In-band quantisation noise of an L-th order sigma-delta modulator

Problem

A sigma-delta modulator of order L contains a uniform quantiser of step D and runs at the oversampling ratio M.

(a) Show that the loop multiplies the quantisation error by (1 − z⁻¹)^L, and find an input range in which the quantiser is not overloaded.
(b) Find the power and the spectrum of the quantisation error.
(c) Find the spectrum of the noise at the modulator output.
(d) Derive the in-band noise power for large M, and bound the error of the large-M form.
(e) Find the gain in resolution per octave of M.
(f) Check the result for L = 2 by integrating in closed form.
(g) Evaluate it for a second-order modulator with M = 256 that reads out a model MEMS accelerometer.

Premises and conventions

Premise 1 (sampling). All sequences are sampled at the rate f_s and carry the integer index n. The input u[n] occupies the band |f| ≤ f_B. The oversampling ratio is M = f_s/(2f_B), with M ≥ 1, and an octave of M is a doubling of M. With the normalised angular frequency ω = 2πf/f_s, one period of a spectrum is −π ≤ ω ≤ π, and the signal band is

|ω| ≤ θ, where θ = 2πf_B/f_s = π/M.  (1)

Premise 2 (transforms and power). The z-transform of x[n] is X(z) = Σ x[n] z^(−n), so a delay of one sample is a factor z⁻¹. Power means mean square, and ⟨ ⟩ denotes the statistical mean. A stationary sequence of zero mean has the autocorrelation R[m] = ⟨x[n + m] x[n]⟩. By the Wiener–Khinchin theorem its two-sided spectrum and its power are

S(ω) = Σ R[m] exp(−iωm), summed over all integers m,
⟨x²⟩ = R[0] = (1/2π) ∫ S(ω) dω, taken from −π to π.  (2)

Premise 3 (quantiser). The quantiser has N ≥ 2^L output levels, spaced by D and placed symmetrically about zero, so the outermost levels are ±(N − 1)D/2. Its output v[n] is the level nearest to its input y[n]. The error e[n] is defined by

v[n] = y[n] + e[n].  (3)

For |y[n]| ≤ ND/2 a level lies within half a step of the input, so |e[n]| ≤ D/2. An input with |y[n]| > ND/2 is called an overload.

Premise 4 (loop). The loop is a chain of L ≥ 1 lossless accumulators. Each one adds to its stored value the output of the stage before it and subtracts the previous quantiser output:

x_j[n] = x_j[n − 1] + x_(j−1)[n] − v[n − 1], for j = 1, …, L.  (4)

Here x_0 = u is the input and x_L = y drives the quantiser. The accumulators and the feedback add no error of their own. The loop starts from rest, with all sequences zero for n < 0.

Premise 5 (white error). In the absence of overload, e[n] is modelled as a stationary random sequence. Each sample is distributed uniformly between −D/2 and D/2, different samples are uncorrelated, and the error is uncorrelated with u. This statistical model is an assumption added to the loop equations.

Premise 6 (output filter). The modulator is followed by an ideal low-pass filter with gain 1 for |ω| ≤ θ and gain 0 for θ < |ω| ≤ π. The in-band noise power P is the power of the noise that leaves this filter in the stationary state.

Solution

(a) Noise transfer function and input range

Write λ = 1 − z⁻¹. The z-transform of (4) is

λX_j − X_(j−1) = −z⁻¹V.

Multiply the j-th equation by λ^(j−1) and add the equations for j = 1 to L. On the left the terms λ^j X_j − λ^(j−1) X_(j−1) cancel in pairs, leaving the two ends of the chain:

λ^L Y − U = −z⁻¹V (1 + λ + … + λ^(L−1)).

Since z⁻¹ = 1 − λ, the finite geometric sum gives z⁻¹(1 + λ + … + λ^(L−1)) = 1 − λ^L. Equation (3) gives Y = V − E. Inserting both,

λ^L V − λ^L E − U = −V + λ^L V.

The terms λ^L V cancel, and therefore

V = U + H(z)E, with H(z) = (1 − z⁻¹)^L.  (5)

The signal reaches the output with gain 1, and the error reaches it through the noise transfer function H. No statistical assumption has entered (5), because (3) is the definition of e.

Let C(L, k) be the binomial coefficient. The binomial theorem gives H(z) = Σ h_k z^(−k) with h_k = (−1)^k C(L, k) for k = 0 to L. In the time domain (5) reads

v[n] = u[n] + q[n], with q[n] = h_0 e[n] + h_1 e[n − 1] + … + h_L e[n − L].  (6)

The sequence q is the output noise. Because h_0 = 1, subtracting e[n] from (6) gives the quantiser input in terms of the signal and earlier errors:

y[n] = u[n] + h_1 e[n − 1] + … + h_L e[n − L].

Suppose that all errors before sample n have magnitude at most D/2. The binomial coefficients for k = 0 to L add up to 2^L, so those for k = 1 to L add up to 2^L − 1. The triangle inequality then gives

|y[n]| ≤ |u[n]| + (2^L − 1)D/2.

The right side does not exceed ND/2 if

|u[n]| ≤ u_max, where u_max = (N + 1 − 2^L)D/2.  (7)

In that case sample n causes no overload, and its error also obeys |e[n]| ≤ D/2. The supposition is true at n = 0, because the loop starts from rest. By induction, an input that obeys (7) at every sample never overloads the quantiser. The condition N ≥ 2^L of premise 3 makes u_max positive, and (7) is assumed from here on.

(b) Power and spectrum of the error

By premise 5 the probability density of e is 1/D between −D/2 and D/2. The density is even, so the mean is zero. The power is

σ² = (1/D) ∫ e² de, taken from −D/2 to D/2,

σ² = (1/D)(2/3)(D/2)³ = D²/12.  (8)

Different samples are uncorrelated, so the autocorrelation R_e[m] equals σ² for m = 0 and vanishes for m ≠ 0. The sum in (2) then has a single term:

S_e(ω) = σ².  (9)

The error is white, and its power σ² is spread evenly over −π ≤ ω ≤ π, independently of the sampling rate.

(c) Spectrum of the output noise

For n ≥ L every error in (6) belongs to the running loop, so q is stationary, and the spectra below refer to this stationary sequence. Inserting (6) into the definition of the autocorrelation gives

R_q[m] = Σ_k Σ_l h_k h_l R_e[m − k + l],

where k and l run from 0 to L. For each pair k, l the factor R_e equals σ² at m = k − l and vanishes at every other m. The transform (2) therefore becomes

S_q(ω) = σ² Σ_k Σ_l h_k h_l exp(−iωk) exp(iωl).

The double sum is the product of Σ h_k exp(−iωk) and its complex conjugate, since the h_k are real. Hence

S_q(ω) = σ² |H(exp(iω))|².  (10)

To find the modulus, take out half of the phase:

1 − exp(−iω) = exp(−iω/2) [exp(iω/2) − exp(−iω/2)] = 2i sin(ω/2) exp(−iω/2).

The factors i and exp(−iω/2) have modulus 1, so |1 − exp(−iω)|² = 4 sin²(ω/2). Raising this to the power L and using (10),

S_q(ω) = σ² [2 sin(ω/2)]^(2L).  (11)

The magnitude of 2 sin(ω/2) is below 1 for |ω| < π/3 and above 1 for π/3 < |ω| ≤ π. The loop thus lowers the noise spectrum in the first range and raises it in the second. The total power follows from R_q[0] and Vandermonde's identity for the sum of squared binomial coefficients:

⟨q²⟩ = σ² Σ C(L, k)² = σ² C(2L, L).  (12)

For L ≥ 1 this exceeds σ². A reduction of the noise power therefore requires the filter of premise 6, which removes the part of (11) outside the signal band.

(d) In-band noise power

Step 1: the integral. A linear filter multiplies a spectrum by the squared modulus of its gain, which here is 1 inside the band and 0 outside. The signal passes unchanged, and its power adds to that of the noise because the two are uncorrelated. The spectrum (11) is even in ω, so the integral from −θ to θ is twice the integral from 0 to θ. With (1) and (2),

P = (σ²/π) ∫ [2 sin(ω/2)]^(2L) dω, taken from 0 to π/M.  (13)

Step 2: separating the dependence on M. Define s(t) = (sin t)/t, with s(0) = 1, so that 2 sin(ω/2) = ω s(ω/2). Substitute ω = πξ/M, for which dω = (π/M) dξ and ξ runs from 0 to 1:

P = σ² [π^(2L)/M^(2L+1)] ∫ ξ^(2L) [s(πξ/(2M))]^(2L) dξ, taken from 0 to 1.

The integral of ξ^(2L) from 0 to 1 is 1/(2L + 1). Taking this factor out and using (8) gives

P = P₀ ρ(M),  (14)

P₀ = (D²/12) π^(2L)/[(2L + 1) M^(2L+1)],  (15)

ρ(M) = (2L + 1) ∫ ξ^(2L) [s(πξ/(2M))]^(2L) dξ, taken from 0 to 1.  (16)

The factor ρ is the mean of s^(2L) over the band, formed with the non-negative weight (2L + 1)ξ^(2L), whose integral is 1.

Step 3: bounding the integrand. For t ≥ 0, integrate the inequality cos t ≤ 1 three times from 0 to t. This gives in turn sin t ≤ t, then 1 − cos t ≤ t²/2, then t − sin t ≤ t³/6. The first and the third of these combine to

1 − t²/6 ≤ s(t) ≤ 1.

In (16) the argument t = πξ/(2M) is at most π/2, since M ≥ 1. Then t²/6 ≤ π²/24 < 1, so the lower bound is positive and the inequalities may be raised to the power 2L. Bernoulli's inequality, (1 − b)^(2L) ≥ 1 − 2Lb for 0 ≤ b ≤ 1, applied with b = t²/6, gives

1 − Lt²/3 ≤ [s(t)]^(2L) ≤ 1.

Step 4: bounding the integral. With t = πξ/(2M) the subtracted term is Lπ²ξ²/(12M²). The weighted mean of ξ² is

(2L + 1) ∫ ξ^(2L+2) dξ = (2L + 1)/(2L + 3), taken from 0 to 1.

Averaging the inequalities of step 3 with the same weight therefore gives

1 − δ ≤ ρ(M) ≤ 1, where δ = L(2L + 1)π²/[12(2L + 3)M²].  (17)

Step 5: the limit. At fixed L, δ tends to zero as 1/M², so ρ tends to 1. For large M the in-band noise power is

P ≈ P₀ = (D²/12) π^(2L)/[(2L + 1) M^(2L+1)].

By (17), P₀ is an upper bound on P for every M ≥ 1, and P falls short of it by at most the fraction δ. The result holds under premises 1 to 6 and the input limit (7), and "large M" means δ ≪ 1.

The result can also be written P₀ = σ² × (1/M) × θ^(2L) × 1/(2L + 1). The factor 1/M is the fraction of the frequency range that the filter keeps. The factor θ^(2L) is the large-M value of |H|² at the band edge. The factor 1/(2L + 1) is the mean of (ω/θ)^(2L) over the band.

(e) Resolution gained per octave

Take as the test signal an in-band sine of amplitude A ≤ u_max, whose power is A²/2. The signal-to-noise ratio is SNR = A²/(2P).

Define the effective number of bits B by comparison with a plain quantiser that divides the span from −A to A into 2^B steps and has the same noise power. By (8) that quantiser has the noise power [A/2^(B−1)]²/12. Setting this equal to P and solving for B,

B = (1/2) log₂[A²/(3P)], or equivalently SNR = (3/2) × 4^B.  (18)

In decibels, 10 log₁₀ SNR = 6.02 B + 1.76. One bit thus corresponds to a factor of 4 in noise power.

Let B₀ be the value of B for P = P₀. From (15),

A²/(3P₀) = [A/(D/2)]² (2L + 1) M^(2L+1)/π^(2L).

Taking half the logarithm to base 2 gives

B₀ = log₂[A/(D/2)] + (L + 1/2) log₂ M − L log₂ π + (1/2) log₂(2L + 1).  (19)

Now double M at fixed L, D and A. The quantity log₂ M grows by 1 and the other three terms of (19) stay the same, so

B₀(2M) − B₀(M) = L + 1/2.  (20)

With each octave of M the effective number of bits rises by L + 1/2. Equivalently, P₀ falls by the factor 2^(2L+1), which is 3.01 × (2L + 1) dB per octave.

Without noise shaping H = 1, and (13) with L = 0 gives P = σ²/M, which is a gain of half a bit per octave. The half bit in (20) therefore comes from keeping a smaller fraction of the frequency range, and the L bits come from the factor θ^(2L).

For finite M, equations (14) and (18) give

B(2M) − B(M) = L + 1/2 + (1/2) log₂[ρ(M)/ρ(2M)].

The double-angle formula gives s(2t) = s(t) cos t, so 0 < s(2t) ≤ s(t) for 0 ≤ t ≤ π/4. Applied to (16) with t = πξ/(4M), this shows that ρ(M) ≤ ρ(2M). By (17), ρ(2M) ≤ 1 and ρ(M) ≥ 1 − δ, so the ratio ρ(M)/ρ(2M) lies between 1 − δ and 1. For δ < 1, with δ taken at the lower ratio M,

L + 1/2 + (1/2) log₂(1 − δ) ≤ B(2M) − B(M) ≤ L + 1/2.  (21)

The gain per octave thus approaches L + 1/2 from below as M grows.

The in-band noise power P of (13), in units of σ², is plotted against M on logarithmic axes for L = 1, 2 and 3, together with the large-M form P₀ of (15). At M = 1 the filter removes nothing, so P exceeds σ² and is larger for a higher order, as (12) requires. As M grows, each curve approaches from below its straight line P₀, whose slope −(2L + 1) corresponds to L + 1/2 bits per octave, and the higher order then gives the lower noise.

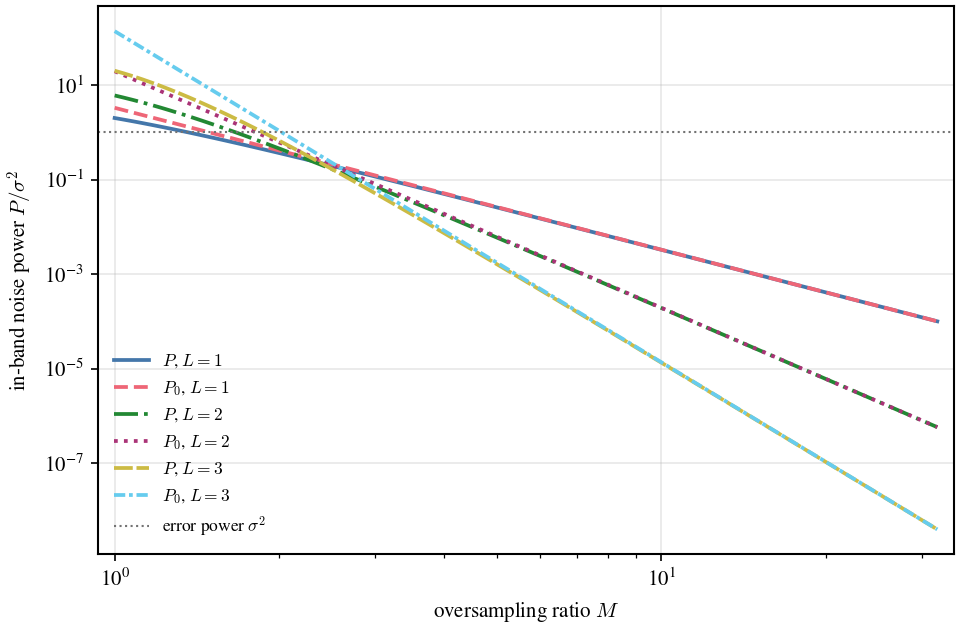

(f) Closed form for L = 2

Use 4 sin²(ω/2) = 2 − 2 cos ω and 2 cos² ω = 1 + cos 2ω to expand the integrand of (13):

[2 sin(ω/2)]⁴ = 4 − 8 cos ω + 4 cos² ω = 6 − 8 cos ω + 2 cos 2ω.

Integration term by term from 0 to θ gives

P = (σ²/π)(6θ − 8 sin θ + sin 2θ).  (22)

For M = 1 the band edge is θ = π, and (22) gives 6σ², in agreement with C(4, 2) = 6 in (12).

For small θ, insert the sine series into the bracket of (22). The coefficient of θ is 6 − 8 + 2 = 0, and that of θ³ is (8 − 2³)/3! = 0. The coefficient of θ⁵ is (2⁵ − 8)/5! = 1/5, and that of θ⁷ is −(2⁷ − 8)/7! = −1/42. With θ = π/M,

P = (D²/12) [π⁴/(5M⁵)] [1 − 5π²/(42M²) + O(1/M⁴)].  (23)

The leading factor is (15) for L = 2. The first correction, 5π²/(42M²), equals δ of (17) for L = 2, so the lower bound in (17) reproduces the term of order 1/M².

(g) Numerical illustration: a MEMS accelerometer

The given values are L = 2 and M = 256. The sensor is modelled as a linear, noise-free transducer placed ahead of the loop, which turns an acceleration a into the voltage u = Ka. The following parameters are assumed, and the results belong to this model:

sensitivity, constant over the band: K = 0.01 V per m/s²
signal bandwidth: f_B = 1 kHz
number of quantiser levels: N = 8
quantiser step: D = 0.25 V
amplitude of the sinusoidal test acceleration: a₀ = 50 m/s²

Sampling rate. Premise 1 gives f_s = 2Mf_B = 512 kHz.

Input range. The signal amplitude is A = Ka₀ = 0.500 V. For L = 2, equation (7) gives u_max = (N − 3)D/2 = 0.625 V. Since A < u_max, the quantiser is not overloaded.

Error power. Equation (8) gives σ² = 0.00521 V², an rms error of 72.2 mV.

In-band noise. Equation (15) gives

P₀/σ² = π⁴/(5M⁵) = 1.77 × 10⁻¹¹,

P₀ = 9.23 × 10⁻¹⁴ V², and √P₀ = 3.04 × 10⁻⁷ V.

Error of the large-M form. The bound (17) is δ = 1.79 × 10⁻⁵. Numerical integration of (16) gives 1 − ρ = 1.79 × 10⁻⁵, which agrees with the first correction in (23) to the figures shown.

Resolution. The signal-to-noise ratio A²/(2P₀) is 121.3 dB. The four terms of (19) give

B₀ = 2.00 + 20.00 − 3.30 + 1.16 = 19.86 bits.

Gain per octave. Doubling the ratio to M = 512 at the same bandwidth lowers P₀ by the factor 2^(2L+1) = 32, or 15.05 dB, and raises B₀ by 2.50 bits to 22.36 bits. With the factor ρ kept at both ratios the gain is 2.499990 bits, which lies within the bounds (21).

Noise referred to the input. Dividing the rms noise voltage by the sensitivity converts it to an acceleration. At M = 256 the model accelerometer has an rms quantisation noise of

√P₀/K = 3.04 × 10⁻⁵ m/s²

in its band of 1 kHz, for an effective resolution of 19.9 bits over the span ±50 m/s².